# Strained silicon valleys: when the secular equation leaves states open

**Lecturer:** Take one electron in a model silicon dot, spin left out. Its six orthonormal valley states $|{\pm x}\rangle,|{\pm y}\rangle,|{\pm z}\rangle$ share the energy $E_0$, and $P$ projects on them. One further localised state $|e\rangle$ lies at $E_0+\Delta$. The Hamiltonian is $H=H_0+\lambda V$, with $\lambda=1$ for the full perturbation and

$$V=a\,P_{xy}+b\,P_z+w\sum_{v}\big(|e\rangle\langle v|+|v\rangle\langle e|\big).$$

Here $P_{xy}$ and $P_z$ project on the four $x,y$ valleys and the two $z$ valleys, $v$ runs over all six, and $w>0$. Uniaxial stress along [001] supplies $a\neq b$. The valleys have no direct coupling to one another.

**Student:** Then I can find the $z$ levels to second order.

## The attempt (wrong)

> **Wrong from line 2 onward.**
>
> 1. In the valley basis $PVP=\mathrm{diag}(a,a,a,a,b,b)$, so the first-order shifts are $a$ and $b$.
> 2. $PVP$ is diagonal, so the valley states are the correct zeroth-order states, $|{+z}\rangle$ and $|{-z}\rangle$ among them.
> 3. Each $z$ state has the second-order shift $|\langle e|V|{\pm z}\rangle|^2/(E_0-E_e)=-w^2/\Delta$.
> 4. Both $z$ levels lie at $E_0+\lambda b-\lambda^2w^2/\Delta$, without splitting.

## The symptom

**Lecturer:** Repeat your steps with

$$|s\rangle=\frac{|{+z}\rangle+|{-z}\rangle}{\sqrt2},\qquad |d\rangle=\frac{|{+z}\rangle-|{-z}\rangle}{\sqrt2}.$$

**Student:** $PVP$ is still diagonal, with $b$ twice. The couplings to $|e\rangle$ become $\sqrt2\,w$ and $0$, so the second-order shifts become $-2w^2/\Delta$ and $0$. The sum agrees with mine, but the levels differ. Why should your basis win?

**Lecturer:** Apply $V$ to $|d\rangle$. The two paths to $|e\rangle$ cancel, so $V|d\rangle=b|d\rangle$, and therefore

$$H|d\rangle=(E_0+\lambda b)|d\rangle$$

for every $\lambda$. The Hamiltonian has a level at $E_0+\lambda b$ with a state in the $z$ pair. Your line 4 puts both levels of that pair elsewhere.

## The faulty line

**Student:** Line 2 quotes a theorem, though: the limits of the exact states are the eigenvectors of $PVP$.

**Lecturer:** The theorem fixes them, up to phase, when the roots are distinct. Here the secular equation is

$$\det(V_{ij}-E_1\delta_{ij})=(a-E_1)^4(b-E_1)^2=0.$$

The root $b$ is double. Every vector in the $z$ pair is an eigenvector of $PVP$ with this root, so the first order fixes the pair as a subspace and no basis within it. Line 2 treats one arbitrary basis as fixed.

**Student:** The strain is uniform, and the two valleys sit at opposite crystal momenta. What could mix them?

**Lecturer:** The strain term doesn't: on the pair it is $b$ times the identity. The localised state does, through the path $|{+z}\rangle\to|e\rangle\to|{-z}\rangle$. That path has two factors of $V$, so it enters at second order.

## The mended derivation

**Lecturer:** For a finite Hermitian matrix $H_0+\lambda V$ with real $\lambda$, Rellich's theorem lets us choose eigenvalues and orthonormal eigenvectors analytic in $\lambda$. Write

$$E=E_0+\lambda E_1+\lambda^2E_2+\dots,\qquad \psi=\psi_0+\lambda\psi_1+\lambda^2\psi_2+\dots$$

With $Q=1-P$, define $R=Q(E_0-H_0)^{-1}Q$, the inverse being taken on the range of $Q$. Order zero gives $\psi_0=P\psi_0$. Order one reads

$$(H_0-E_0)\psi_1+(V-E_1)\psi_0=0.$$

Its $P$ part is $PVP\psi_0=E_1\psi_0$, the secular problem. Its $Q$ part is $Q\psi_1=RV\psi_0$.

**Student:** For $E_1=b$ that leaves $\psi_0=P_z\psi_0$ and nothing more.

**Lecturer:** So go to order two,

$$(H_0-E_0)\psi_2+(V-b)\psi_1-E_2\psi_0=0,$$

and project with $P_z$. The first term vanishes. In the second, the part $P\psi_1$ drops out because $P_z(PVP-b)P=0$. The part $Q\psi_1$ remains and gives

$$P_zVRVP_z\,\psi_0=E_2\,\psi_0 .$$

This is a second secular equation, inside the space of the repeated root. Since $R=-|e\rangle\langle e|/\Delta$, its matrix in the basis $|{+z}\rangle,|{-z}\rangle$ is

$$-\frac{w^2}{\Delta}\begin{pmatrix}1&1\\1&1\end{pmatrix}.$$

**Student:** I had kept the diagonal and dropped the off-diagonal elements.

**Lecturer:** Yes, and they are as large as the diagonal ones. The roots are $-2w^2/\Delta$ for $|s\rangle$ and $0$ for $|d\rangle$. They are distinct, so these two vectors are the limits of the exact states, up to phase. To second order,

$$E_s=E_0+\lambda b-\frac{2\lambda^2w^2}{\Delta},\qquad E_d=E_0+\lambda b .$$

**Student:** Does second order also settle the four $x,y$ valleys?

**Lecturer:** In part. The same matrix there is $-w^2/\Delta$ times the four-by-four matrix of ones, with roots $-4w^2/\Delta$, $0$, $0$, $0$. The first root fixes the equal-amplitude sum. Any combination $\phi$ of the four whose amplitudes add to zero obeys $V\phi=a\phi$, so it is an exact eigenvector for every $\lambda$. No order of the expansion selects a basis in that threefold space.

## The size of the error

**Student:** Put numbers in. Perhaps my mistake is too small to matter.

**Lecturer:** Let the stress be compressive, $\sigma_{zz}=-$100 MPa, with tensile stress counted positive. With the side faces free, Hooke's law for a cubic crystal gives

$$\sigma_{zz}=C_{11}\varepsilon_{zz}+2C_{12}\varepsilon_{xx},\qquad 0=(C_{11}+C_{12})\varepsilon_{xx}+C_{12}\varepsilon_{zz}.$$

Subtracting the second from the first gives $\varepsilon_{zz}-\varepsilon_{xx}=\sigma_{zz}/(C_{11}-C_{12})$. The compiled values for silicon are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018).

A valley on axis $i$ shifts by $\Xi_d\,\mathrm{tr}\,\varepsilon+\Xi_u\varepsilon_{ii}$. I assume that $|e\rangle$ shifts by the mean of the six valleys, and subtract this common shift:

$$b=\tfrac23\Xi_u(\varepsilon_{zz}-\varepsilon_{xx}),\qquad a=-\tfrac12 b .$$

With an assumed $\Xi_u=$ 9 eV, $b=$ −5.90 meV and $a=$ 2.95 meV. Assume further $\Delta=$ 200 meV and $w=$ 4 meV. At $\lambda=1$ the $z$ levels, measured from $E_0$, are:

| Quantity | Wrong attempt | Mended, second order |
|---|---|---|
| Lower $z$ level (meV) | -5.980 | -6.060 |
| Upper $z$ level (meV) | -5.980 | -5.900 |
| Splitting (meV) | 0 | 0.160 |

Each of your levels is off by $w^2/\Delta=$ 0.0800 meV, and the whole splitting is missing. Diagonalising the full seven-state matrix gives a splitting of 0.161 meV. These energies are the model's, since they rest on the assumed parameters.

The energies of the $z$ levels, measured from $E_0$, are plotted against the coupling $w$ at $\lambda=1$, with $a=$ 2.95 meV, $b=$ −5.90 meV and $\Delta=$ 200 meV held fixed. The exact upper level stays at $b$ while the lower one falls, and the single line of the wrong attempt runs between them. The mended second-order result follows the exact lower level closely at small $w$ and lies visibly above it towards the right-hand end.

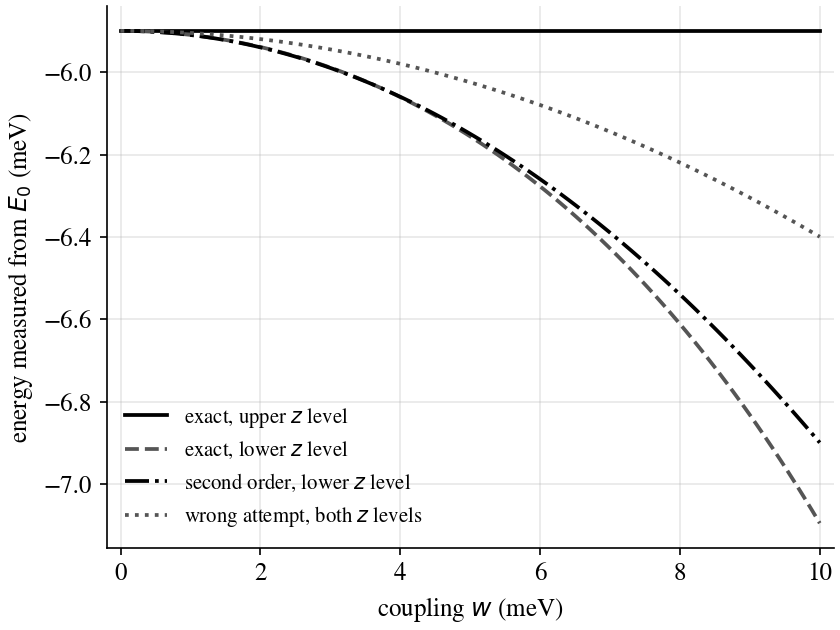

**Student:** The strain separates the two groups by 8.85 meV. Beside that, my error is minor.

**Lecturer:** Your energy error scales as $\lambda^2$, but your state error survives the limit $\lambda\to0$: $|\langle{+z}|s\rangle|^2=\tfrac12$ for any $w>0$. Start the electron in $|{+z}\rangle=(|s\rangle+|d\rangle)/\sqrt2$. Your attempt keeps it there. With the mended zeroth-order states and second-order energies, the splitting $\delta=2w^2/\Delta$ at $\lambda=1$ gives

$$|\langle{-z}|\psi(t)\rangle|^2=\sin^2\!\frac{\delta t}{2\hbar}.$$

After $t=\pi\hbar/\delta=$ 12.9 ps the electron is in $|{-z}\rangle$.

**Student:** So when a root repeats, I keep its whole eigenspace and diagonalise $VRV$ inside it before I name any states.

**Lecturer:** And if a root repeats there too, you keep that smaller space open in turn.